STUDENT: I have computed enthalpies for MgO, Al₂O₃ and MgAl₂O₄. I correct them by one fixed amount per Mg atom, one per Al atom and one per O atom, chosen so that the formation enthalpies come closer to reference values. What does this do to the enthalpy of MgO + Al₂O₃ → MgAl₂O₄?

LECTURER: It leaves that enthalpy exactly unchanged, whatever the three amounts are. The proof needs four premises.

(1) H(X) is the computed enthalpy of one mole of formula units of compound X. All enthalpies refer to one temperature T and one pressure p.

(2) a(X,E) is the number of atoms of element E in one formula unit of X.

(3) The correction δ(E), per mole of atoms of E, has the same value in every compound. The corrected enthalpy is

H′(X) = H(X) + Σ_E a(X,E) δ(E).

(4) A reaction has coefficients ν(X), positive for products and negative for reactants. Its species are all corrected compounds, and it conserves atoms:

Σ_X ν(X) a(X,E) = 0 for each element E.

STUDENT: And the reaction enthalpy is the sum of ν(X) H(X)?

LECTURER: Yes, per mole of reaction as written. Insert the corrected enthalpies:

Δ_rH′ = Σ_X ν(X) H′(X)
= Σ_X ν(X) H(X) + Σ_X ν(X) Σ_E a(X,E) δ(E).

Both sums are finite, so their order can be exchanged. Since δ(E) does not depend on X, it can be taken out of the sum over compounds:

Δ_rH′ = Δ_rH + Σ_E δ(E) [Σ_X ν(X) a(X,E)].

By premise (4) each bracket is zero. Therefore

Δ_rH′ = Δ_rH.

STUDENT: That is compact enough to make me suspicious. Can I see it atom by atom for the spinel?

LECTURER: The three corrections are

MgO: δ(Mg) + δ(O)
Al₂O₃: 2δ(Al) + 3δ(O)
MgAl₂O₄: δ(Mg) + 2δ(Al) + 4δ(O).

The first two add up to the third. The product therefore receives the same correction as the two reactants together, and the difference is zero.

STUDENT: Suppose the oxygen correction is very large. Does a small remainder survive?

LECTURER: No. The coefficient of δ(O) is 4 − 1 − 3 = 0, and zero times any finite δ(O) is zero. No expansion in small δ was made.

STUDENT: Then here is my objection. The reaction Mg + ½ O₂ → MgO conserves atoms too. Why does its enthalpy change when I apply the corrections?

LECTURER: Because premise (4) also requires every species to be corrected, and you left Mg and O₂ as they were. Let h(E) be the computed enthalpy per mole of atoms of element E in its reference phase. For oxygen, h(O) is half the enthalpy of one mole of O₂. The computed formation enthalpy is

F(X) = H(X) − Σ_E a(X,E) h(E).

With corrected compounds and uncorrected elements it becomes

F′(X) = H′(X) − Σ_E a(X,E) h(E) = F(X) + Σ_E a(X,E) δ(E).

For MgO the change is δ(Mg) + δ(O), which you can adjust.

STUDENT: Could I describe the same operation as a change of the elemental references?

LECTURER: Yes. Replace h(E) by h(E) − δ(E) and leave the compounds alone. The formula for F(X) then gives the same F′(X). If instead you add δ(E) both to the compounds and to the elements, the two changes cancel and F(X) stays where it was. A fit of formation enthalpies therefore needs a correction that treats compounds and elements differently.

STUDENT: What about a reaction that contains compounds and elements together, such as a reduction?

LECTURER: Split the species into corrected ones, X, and uncorrected ones, Y. The change of the reaction enthalpy is

Δ_rH′ − Δ_rH = Σ_E δ(E) Σ_X ν(X) a(X,E).

Atom balance over all species says that Σ_X ν(X) a(X,E) = −Σ_Y ν(Y) a(Y,E). Hence

Δ_rH′ − Δ_rH = −Σ_E δ(E) Σ_Y ν(Y) a(Y,E).

The change is set by the atoms that enter or leave the uncorrected species. Take

3 MgO + 2 Al → Al₂O₃ + 3 Mg.

Here Al has coefficient −2 and Mg has coefficient +3, so the change is 2δ(Al) − 3δ(Mg). The oxygen correction drops out because all oxygen stays in corrected compounds.

STUDENT: My table lists enthalpies per atom, not per formula unit. When I subtract the two oxide entries from the spinel entry, the corrections do not cancel.

LECTURER: That difference is not the reaction enthalpy. Let m(X) be the enthalpy per mole of atoms. The formula units contain 2, 5 and 7 atoms, so

Δ_rH = 7 m(MgAl₂O₄) − 2 m(MgO) − 5 m(Al₂O₃).

With these weights the cancellation returns. Without them, a correction of oxygen alone would leave

δ(O) (4/7 − 1/2 − 3/5) = −(37/70) δ(O),

which comes from the missing weights.

STUDENT: Now let me give oxygen a different correction in the spinel than in the two binary oxides.

LECTURER: Then premise (3) no longer holds. If oxygen in MgAl₂O₄ receives δ(O) + η and oxygen in the binaries receives δ(O), the four spinel oxygen atoms leave

Δ_rH′ − Δ_rH = 4η.

This is a correction by compound, and it can change the reaction enthalpy. A fixed amount per atom of each element cannot.

STUDENT: Does the result carry over to the Gibbs energy of the reaction?

LECTURER: Write G(X) = H(X) − T S(X) and leave the entropies S(X) untouched. Then

Δ_rG′ = Δ_rH′ − T Δ_rS = Δ_rH − T Δ_rS = Δ_rG.

For the pure solids, the sign of Δ_rG gives the direction of the reaction at fixed T and p. The corrections do not alter that sign.

STUDENT: I still want to know what my fit gains. If it improves all three formation enthalpies, how can the reaction enthalpy, which is built from them, stay as wrong as before?

LECTURER: Follow the errors. Number the compounds 1 = MgO, 2 = Al₂O₃, 3 = MgAl₂O₄. Let R₁, R₂, R₃ be the reference formation enthalpies, and define the errors before correction as

e₁ = F₁ − R₁, e₂ = F₂ − R₂, e₃ = F₃ − R₃.

The elemental terms h(E) cancel from F₃ − F₁ − F₂ by the same atom balance, so this combination is the computed reaction enthalpy. Likewise R₃ − R₁ − R₂ is the reference reaction enthalpy, by Hess's law. The error of the reaction enthalpy is therefore

d = e₃ − e₁ − e₂.

Let c₁, c₂, c₃ be the corrections of the three compounds. The errors after correction are r₁ = e₁ + c₁, r₂ = e₂ + c₂ and r₃ = e₃ + c₃. Since c₃ = c₁ + c₂,

r₃ − r₁ − r₂ = e₃ − e₁ − e₂ = d.

The fit can make the three errors smaller, but it must keep this combination of them.

STUDENT: So if d is not zero, I cannot bring all three errors to zero.

LECTURER: Correct, and the smallest sum of squares follows from an identity that you can verify by multiplying out:

3(r₁² + r₂² + r₃²) = (r₃ − r₁ − r₂)² + (r₁ − r₂)² + (r₁ + r₃)² + (r₂ + r₃)².

The first square on the right is d². The other three are not negative. Thus

r₁² + r₂² + r₃² ≥ d²/3,

with equality when r₁ = r₂ = −r₃. Together with r₃ − r₁ − r₂ = d this gives

r₁ = −d/3, r₂ = −d/3, r₃ = d/3.

STUDENT: You have shown a lower bound. Do elemental corrections exist that reach it?

LECTURER: They do. The required compound corrections are c₁ = −d/3 − e₁ and c₂ = −d/3 − e₂. Choose any value of δ(O) and set

δ(Mg) = c₁ − δ(O),
δ(Al) = [c₂ − 3δ(O)]/2.

These choices produce c₁ and c₂. The spinel then receives

δ(Mg) + 2δ(Al) + 4δ(O) = c₁ + c₂ = −2d/3 − e₁ − e₂.

Its error becomes e₃ − e₁ − e₂ − 2d/3 = d − 2d/3 = d/3, as required. So this is the unweighted least-squares fit to the three formation enthalpies per formula unit.

STUDENT: You let me choose δ(O) freely. I have three parameters and three data, so I expected one solution.

LECTURER: The three corrections of the compounds obey c₃ = c₁ + c₂, so they have two independent values. One combination of the parameters has no effect. Add 2s to δ(Mg), 3s to δ(Al) and −2s to δ(O). The changes are

MgO: 2s − 2s = 0
Al₂O₃: 6s − 6s = 0
MgAl₂O₄: 2s + 6s − 8s = 0.

The pattern 2, 3, −2 is that of the oxidation numbers, and their sum over each of these formulas is zero. These three compounds therefore cannot fix the elemental corrections one by one.

STUDENT: Then I add many more oxides to the fit. Would the extra data repair the spinel reaction?

LECTURER: No. More data can change the selected δ(E), but r₃ − r₁ − r₂ = d was derived for every choice of δ(E). The lower bound d²/3 for these three squared errors remains as well.

STUDENT: And the gain in the formation enthalpies is guaranteed?

LECTURER: For the three-compound fit, the sum of squares cannot rise, because δ(E) = 0 is among the allowed choices. Apply the identity to e₁, e₂, e₃ to see when it falls. The starting sum equals d²/3 if e₁ = e₂ = −e₃, and it is larger otherwise. In the first case there is nothing to gain; in the second the fit lowers the sum.

STUDENT: Let me test this with numbers.

LECTURER: Take a model system with the formulas MgO, Al₂O₃ and MgAl₂O₄. All its formation enthalpies, computed and reference, are assumed values, so the results belong to the model and not to the real oxides. In kJ/mol of formula units:

MgO: computed −550, reference −600
Al₂O₃: computed −1560, reference −1680
MgAl₂O₄: computed −2140, reference −2300

STUDENT: The errors are e₁ = 50.0, e₂ = 120.0 and e₃ = 160.0 kJ/mol. The computed reaction enthalpy is F₃ − F₁ − F₂ = -30.0 kJ/mol, and the reference gives -20.0 kJ/mol. So d = -10.0 kJ/mol.

LECTURER: Now fit. The errors that remain are r₁ = r₂ = 3.33 kJ/mol and r₃ = -3.33 kJ/mol. Each is smaller in magnitude than the error it replaces. The root-mean-square error falls from 119.0 to 3.33 kJ/mol.

STUDENT: Which elemental corrections do that?

LECTURER: With the choice δ(O) = 0 they are δ(Mg) = -46.67 and δ(Al) = -58.33 kJ/mol of atoms. The corrected formation enthalpies are

MgO: -596.67 kJ/mol
Al₂O₃: -1676.67 kJ/mol
MgAl₂O₄: -2303.33 kJ/mol.

STUDENT: I would rather correct oxygen and leave magnesium alone.

LECTURER: Then δ(Mg) = 0, δ(O) = -46.67 and δ(Al) = 11.67 kJ/mol of atoms. The three corrected formation enthalpies are the same as before, because the two sets differ by a multiple of the pattern 2, 3, −2.

STUDENT: And the reduction 3 MgO + 2 Al → Al₂O₃ + 3 Mg? It contains uncorrected elements, so it should respond.

LECTURER: It does. Its enthalpy is F₂ − 3F₁, since the formation enthalpies of the elements are zero. The fit changes it from 90.0 to 113.3 kJ/mol, while the reference value is 120.0 kJ/mol. In this model the correction brings the reduction enthalpy closer to its reference.

STUDENT: For the spinel reaction I subtract the corrected values: Δ_rH′ = F₃′ − F₁′ − F₂′ = -30.0 kJ/mol.

LECTURER: That equals the uncorrected reaction enthalpy, and its error is still -10.0 kJ/mol. The fit has improved all three formation enthalpies of the model and has left the enthalpy of MgO + Al₂O₃ → MgAl₂O₄ unchanged.

The plot below shows the errors of this model when every fitted correction is multiplied by a fraction λ, from no correction at λ = 0 to the full fit at λ = 1, with the computed and reference values held fixed. The three formation errors shrink to a magnitude of 3.33 kJ/mol at the full fit, while the error of the spinel reaction stays at -10.0 kJ/mol for every λ.

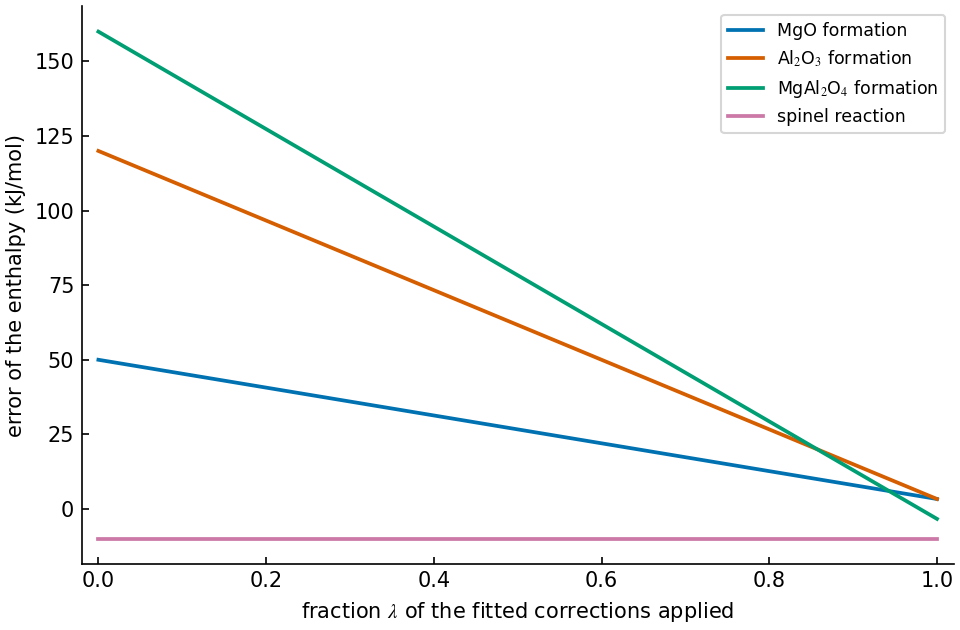

